# A neutron beam's sideways step, read from its fringes

A neutron beam totally reflected from copper leaves the surface a little further along than the point where it arrived. The displacement $\Delta$ comes from a derivative of the reflected wave's phase, and that derivative can be estimated with a ruler.

A beam is a bundle of plane waves with slightly different wavenumbers $k_x$ along the surface. If reflection adds a phase $\phi$ to each, the reflected beam is centred where neighbouring waves agree, that is, where $\phi+k_xx$ is stationary. At fixed energy, a change in $k_x$ also changes the normal wavenumber $k_z=k\sin\theta$, where $\theta$ is the grazing angle and $k=2\pi/\lambda$. This gives

$$\Delta=-\frac{d\phi}{dk_x}=\cot\theta\,\frac{d\phi}{dk_z}.$$

So we need $\phi$ at two angles. In front of the surface, the incident and reflected waves form fringes, with a crest wherever the two are in phase. For the crest nearest the copper, at position $z_c$, this means

$$\phi=2k_zz_c .$$

The curves below are calculated for neutrons with $\lambda=0.5$ nm and a sharp, non-absorbing copper surface. Compare the green curves for $0.20^\circ$ and $0.35^\circ$, and follow each one leftwards from the surface to its first crest.

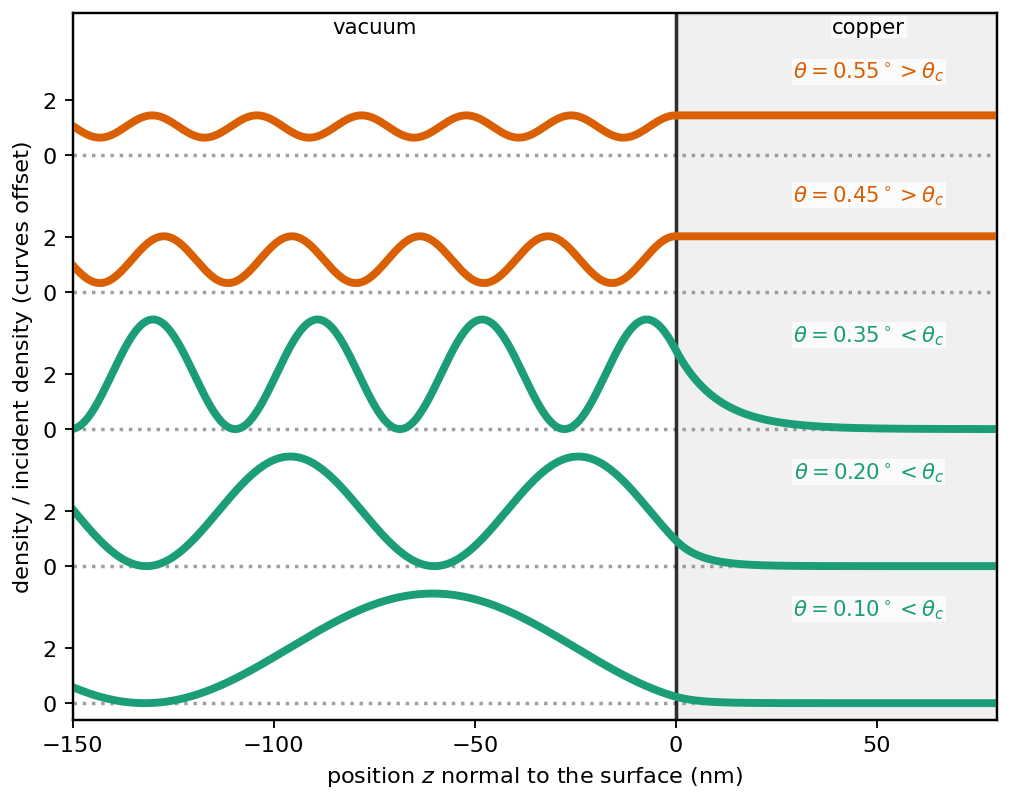

**The readings.** The crests can be located to about 1 nm.

| $\theta$ | $k_z$ (nm⁻¹) | $z_c$ (nm) | $\phi$ (rad) |
|---|---:|---:|---:|
| $0.20^\circ$ | 0.0439 | $-24\pm1$ | $-2.11\pm0.09$ |
| $0.35^\circ$ | 0.0768 | $-7\pm1$ | $-1.08\pm0.15$ |

The phase rises by $1.03\pm0.17$ rad while $k_z$ rises by 0.0329 nm⁻¹, so

$$\frac{d\phi}{dk_z}\approx\frac{1.03}{0.0329}\ \text{nm}\approx31\pm5\ \text{nm}.$$

**The displacement.** This average slope belongs roughly to the middle of the interval, $\theta=0.275^\circ$, where $\cot\theta=208$. Hence

$$\Delta\approx208\times31\ \text{nm}\approx6.4\pm1.0\ \mu\text{m}.$$

Replacing the local derivative by an average over the interval makes the result about 5% too large, well inside the reading error. The estimate applies to a beam whose angular spread is narrow enough for the slope to be nearly constant across it.

The length of 31 nm has a geometrical meaning. An ideal mirror buried at depth $d$ would add $2k_zd$ to the phase, apart from a constant, and so give a slope of $2d$. The beam is displaced as if it had met a mirror some 15 or 16 nm inside the copper. At grazing incidence, that small depth is stretched into micrometres along the surface.

**A check from the other side of the surface.** The fringes lie entirely in vacuum, but the same slope can be found from the tails in the copper. There the density falls as $e^{-2\kappa z}$, and matching the waves at the surface gives $d\phi/dk_z=2/\kappa$. The local slope is therefore four times the depth at which the density has dropped to $1/e$, or 37%, of its surface value.

Measure that depth on the same two green curves, counting density from each curve's own dotted zero line. Multiplied by four, one depth gives a slope above 31 nm and the other a slope below it, as they should if 31 nm is an average between the two angles. The tail that reaches deeper belongs to the angle at which the phase is changing faster.

**Above the critical angle.** Now find the crest nearest the copper on each orange curve. Its position makes $2k_zz_c$ the same at both angles, although the fringe spacing has changed. The phase has no slope left, so in this model a partially reflected beam whose angles all lie above $\theta_c$ has no displacement at the surface.